# Relaxation limit from pre-existing arms in a square mesa

I want the strain that a fixed stock of threading arms can relax in a square mesa when no new dislocations form. Each arm can lay down misfit line until it reaches an edge, so the mesa side limits what each arm can contribute. The task is to turn that limit into a mean relaxed strain, and then into a required arm density.

## Premises and conventions

The film is a (001)-oriented cubic alloy of thickness $h$ on a square mesa of side $W$. I use the axes

$$\hat x=\frac{[110]}{\sqrt2},\qquad \hat y=\frac{[\bar110]}{\sqrt2},\qquad \hat z=[001],$$

and the mesa edges are parallel to $\hat x$ and $\hat y$. The premises are these.

1. **Thin film.** I work to leading order in $h/W$, so an arm is a point in plan view and a slip plane is a line.
2. **Arms.** There are $N$ arms per unit area, placed uniformly. Each one threads the film and continues into the substrate, where its continuation stays fixed.
3. **Glide.** Each arm glides on a {111} plane along $+\hat x$, $-\hat x$, $+\hat y$ or $-\hat y$. Each direction has probability 1/4, independent of the arm's position.
4. **No blocking and no multiplication.** Every arm reaches the edge ahead of it, and no arm is added. The driving force is taken to exceed the resistance to glide along the whole path.
5. **Burgers vectors.** Each arm has a Burgers vector of type $\tfrac a2\langle110\rangle$, inclined to the interface, with length $b=a/\sqrt2$. Here $a$ is the film's lattice constant.
6. **Substrate constraint.** The substrate holds the mean total in-plane normal strain of the film fixed. Elastic relief at the free sidewalls is left out of the model.

Strain is measured from the relaxed film lattice. With $f=(a-a_s)/a>0$, where $a_s$ is the substrate's lattice constant, the total mean strain is $-f$ along both $\hat x$ and $\hat y$. The film starts in compression.

I write $\delta_x$ and $\delta_y$ for the relaxed strains, meaning the amounts by which the mean elastic compression along each axis has fallen. Total strain is elastic plus plastic strain, so

$$-f=e_{yy}+\varepsilon^p_{yy}\quad\Rightarrow\quad e_{yy}=-f-\varepsilon^p_{yy},\qquad \delta_y=-\varepsilon^p_{yy}.$$

The plastic strain that relieves compression is therefore negative. The same relation holds for $x$.

## Step 1: strain from one arm

Consider an arm that glides a distance $L$ parallel to $\hat x$. Its slip plane contains $\hat x$, and I take the normal

$$\hat n=\frac{[\bar11\bar1]}{\sqrt3},\qquad n_x=0,\quad n_y=\sqrt{\tfrac23},\quad n_z=-\frac1{\sqrt3}.$$

The angle $\theta$ between this plane and the interface satisfies $\cos\theta=|n_z|$, hence $\sin\theta=\sqrt{2/3}=|n_y|$. The arm sweeps a strip of length $L$ and of width $h/\sin\theta$ measured in the slip plane:

$$A=\frac{Lh}{\sin\theta}.$$

Across this strip the two sides of the crystal are displaced relative to each other by $\pm\mathbf b$. The sign depends on the direction of glide. Integrating this displacement jump over the film volume $V=W^2h$ gives the mean plastic strain

$$\varepsilon^p_{ij}=\pm\frac{A}{2V}\left(b_in_j+b_jn_i\right).$$

For the $yy$ component,

$$|\varepsilon^p_{yy}|=\frac{|b_y||n_y|}{W^2h}\,\frac{Lh}{\sin\theta}=\frac{|b_y|L}{W^2}.$$

The inclination of the slip plane cancels, and so does the thickness. Since $n_x=0$, the $xx$ component is zero. A misfit line along $\hat x$ thus relaxes strain along $\hat y$ and leaves the normal strain along $\hat x$ unchanged.

The sign follows from the work done by the stress. The initial stress is biaxial, $\sigma_{xx}=\sigma_{yy}=\sigma<0$, with the other components zero. The work done during the sweep is

$$V\sigma_{ij}\varepsilon^p_{ij}=V\sigma\,\varepsilon^p_{yy}.$$

It is positive when $\varepsilon^p_{yy}<0$. Reversing the glide direction reverses the sign of the slip, so each arm has one favourable direction along its slip plane. In that direction it gives a positive $\delta_y$.

I define $\lambda$ as the acute angle between the line of the Burgers vector and the in-plane normal to the misfit line. Then $|b_y|=b\cos\lambda$. For $\mathbf b=\tfrac a2[011]$, which lies in the chosen slip plane,

$$|b_y|=\frac a2\,\frac{[011]\cdot[\bar110]}{\sqrt2}=\frac{a}{2\sqrt2}=\frac b2,\qquad \cos\lambda=\frac12.$$

The cubic symmetry of the film gives the same value for the other inclined Burgers vectors and slip planes. One arm therefore contributes

$$\boxed{\;\delta_y^{(1)}=\frac{b\cos\lambda\,L}{W^2}\;}$$

if it glides parallel to $\hat x$. It contributes the same expression to $\delta_x$ if it glides parallel to $\hat y$.

## Step 2: mean glide distance

Let an arm start at $(X,Y)$, with both coordinates uniform on $[0,W]$. Its run to the edge is

$$L_{+x}=W-X,\quad L_{-x}=X,\quad L_{+y}=W-Y,\quad L_{-y}=Y.$$

For the first direction,

$$\langle L_{+x}\rangle=\frac1{W^2}\int_0^W\!\!\int_0^W(W-X)\,dX\,dY=\frac W2.$$

The other three averages are also $W/2$, by reflection or by exchange of the axes. Premise 3 is used here: the direction is independent of the starting point, so selecting the arms that move along $+\hat x$ does not change the distribution of $X$.

## Step 3: sum over all arms

The mesa holds $NW^2$ arms on average. Half of them glide parallel to $\hat x$, counting both senses, and each leaves a mean length $W/2$. The mean length of $\hat x$-directed misfit line per unit area is

$$\rho_x=\frac N2\,\frac W2=\frac{NW}{4}.$$

By Step 1, the strain relaxed along $\hat y$ is this line density times $b\cos\lambda$. The argument for $\hat y$-directed lines is identical, so

$$\boxed{\;\bar\delta_x=\bar\delta_y=\bar\delta=\frac{N\,b\,W\cos\lambda}{4}\;}$$

The factor 4 has two sources. One factor of 2 comes from the mean run being half the mesa side. The other comes from half of the arms serving each strain component.

If a mean relaxed strain $\varepsilon_{req}\le f$ is required along both axes, then $\bar\delta\ge\varepsilon_{req}$ gives

$$\boxed{\;N\ge\frac{4\,\varepsilon_{req}}{b\,W\cos\lambda}\;}$$

At fixed $N$ the same condition is a minimum mesa side, $W\ge4\varepsilon_{req}/(N\,b\cos\lambda)$.

## Check: count the lines along a cut

I can obtain the result again without averaging a glide distance. Draw a cut across the mesa parallel to $\hat y$ at the position $x_0$, and count the $\hat x$-directed misfit lines that it crosses.

An arm moving along $+\hat x$ leaves a line from $X$ to $W$. The cut crosses that line if $X<x_0$. An arm moving along $-\hat x$ leaves a line from $0$ to $X$, which the cut crosses if $X>x_0$. The mean number of crossings is

$$\bar m=\frac N4\,Wx_0+\frac N4\,W(W-x_0)=\frac{NW^2}{4}.$$

Each crossing takes up a length $b\cos\lambda$ along the cut, so the relaxed strain along it is

$$\frac{\bar m\,b\cos\lambda}{W}=\frac{N\,b\,W\cos\lambda}{4}.$$

This agrees with Step 3. It also shows more: $x_0$ has dropped out. Averaged over many mesas, a cut near an edge has the same relaxed strain as a cut through the centre. Near the right-hand edge, the arms moving right supply most of the lines, and the arms moving left make up the difference.

## Unequal sharing raises the required density

Suppose a fraction $p$ of the arms glides parallel to $\hat x$, with the two senses still equally likely and independent of position. Then

$$\bar\delta_y=\frac p2\,N\,b\,W\cos\lambda,\qquad \bar\delta_x=\frac{1-p}2\,N\,b\,W\cos\lambda.$$

Their sum does not depend on $p$. The smaller one is therefore largest when the two are equal, at $p=1/2$. Any other split needs a higher $N$ to bring both components to $\varepsilon_{req}$. Equal sharing is the most favourable case for biaxial relief.

## What a single mesa can do

The boxed density is a condition on the mean over many mesas. For one mesa with $n$ arms I want the scatter and a ceiling.

**Scatter.** Let the $n$ arms be independent, and let $\ell$ be the length of $\hat x$-directed line left by one of them. With probability 1/2 it is uniform on $[0,W]$, and otherwise it is zero. Hence

$$\langle\ell\rangle=\frac W4,\qquad \langle\ell^2\rangle=\frac12\,\frac{W^2}{3}=\frac{W^2}{6},$$

$$\mathrm{var}\,\ell=\frac{W^2}{6}-\frac{W^2}{16}=\frac{5W^2}{48}.$$

The variances of independent arms add. The standard deviation of $\delta_y$ relative to its mean is

$$\frac{s_\delta}{\bar\delta}=\frac{\sqrt{5nW^2/48}}{nW/4}=\sqrt{\frac{5}{3n}}.$$

**Ceiling.** No arm can run farther than $W$. Adding the contributions to both components gives

$$\delta_x+\delta_y=\frac{b\cos\lambda}{W^2}\sum_{k=1}^{n}L_k\le\frac{n\,b\cos\lambda}{W}.$$

The smaller component cannot exceed half of this sum:

$$\min(\delta_x,\delta_y)\le\frac{n\,b\cos\lambda}{2W}.$$

For $n=NW^2$ the ceiling is $2\bar\delta$. A favourable arrangement of starting points and directions can thus at most double the mean result, if both components are to be relaxed.

## Numerical illustration

I take a model Si$_{1-x}$Ge$_x$ window with $x=$ 0.3, side $W=$ 5.0 µm and $N=$ 10⁸ cm$^{-2}$ implant-induced arms. The model uses an assumed Burgers vector length $b=$ 0.39 nm and an assumed linear misfit law $f=kx$ with $k=$ 0.04. The misfit is then $f=$ 0.0120. From Step 1, $\cos\lambda=1/2$.

The window holds $n=NW^2=$ 25.0 arms. A cut across it crosses on average $n/4=$ 6.25 misfit lines of the family it intersects. The mean relaxed strain is

$$\bar\delta=\frac{N\,b\,W\cos\lambda}{4},$$

which evaluates to 2.44 × 10⁻⁴. This is 2.03 percent of the model misfit.

I now require full relief, $\varepsilon_{req}=f$:

| Quantity | Model value |
|---|---|
| Arm density required at the given side | 4.92 × 10⁹ cm$^{-2}$ |
| Ratio of required to given density | 49.2 |
| Side required at the given density | 246 µm |
| Relative scatter of one strain component, fixed $n$ | 0.258 |
| Ceiling on the smaller component, fixed $n$ | 4.87 × 10⁻⁴ |

The given density falls short of the required one. The ceiling is also below $f$, so no arrangement of these $n$ arms can fully relax both strain components of the model window. Under the stated premises, full relief needs a higher arm density or, at the given density, a wider mesa.

The arm density required for the mean relaxed strain to reach $\varepsilon_{req}$ is plotted against the mesa side $W$, for $\varepsilon_{req}=f$ and $\varepsilon_{req}=f/10$, with $f=$ 0.0120, $b=$ 0.39 nm and $\cos\lambda=1/2$ held fixed. Both lines fall as $1/W$, and at the given side both lie above the given density. The line for full relief comes down to that density only at $W=$ 246 µm, and the line for one tenth of the misfit does so at 24.6 µm.

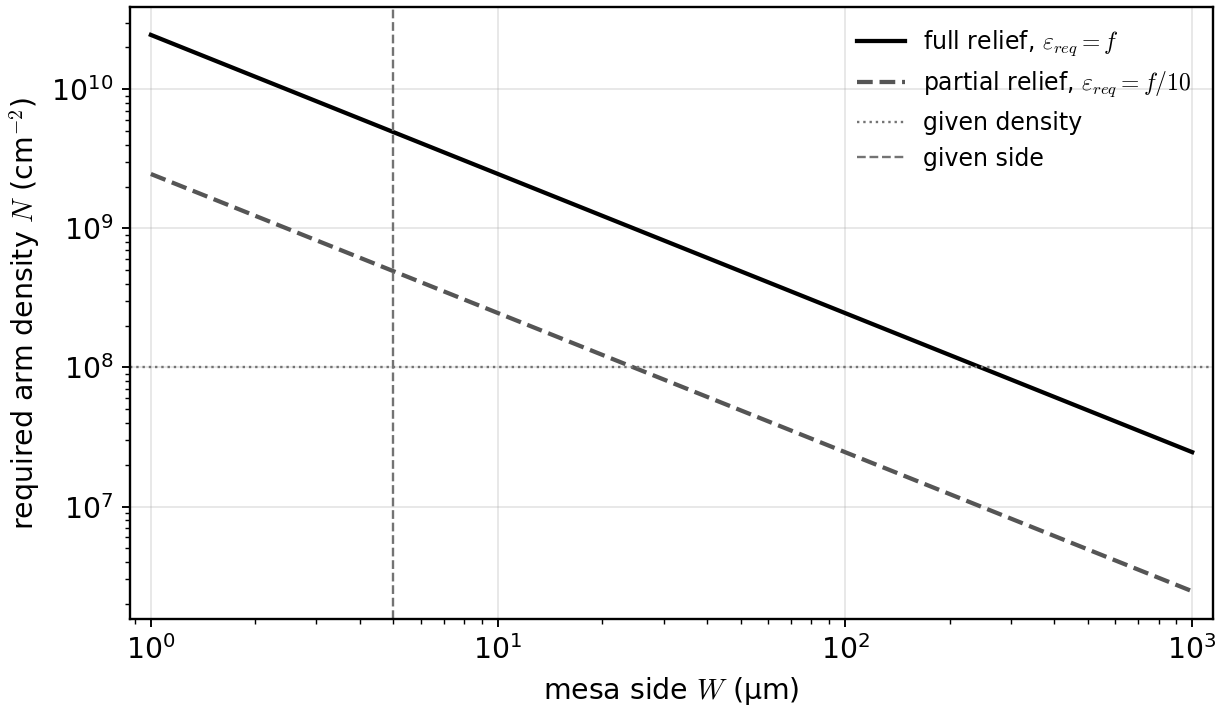

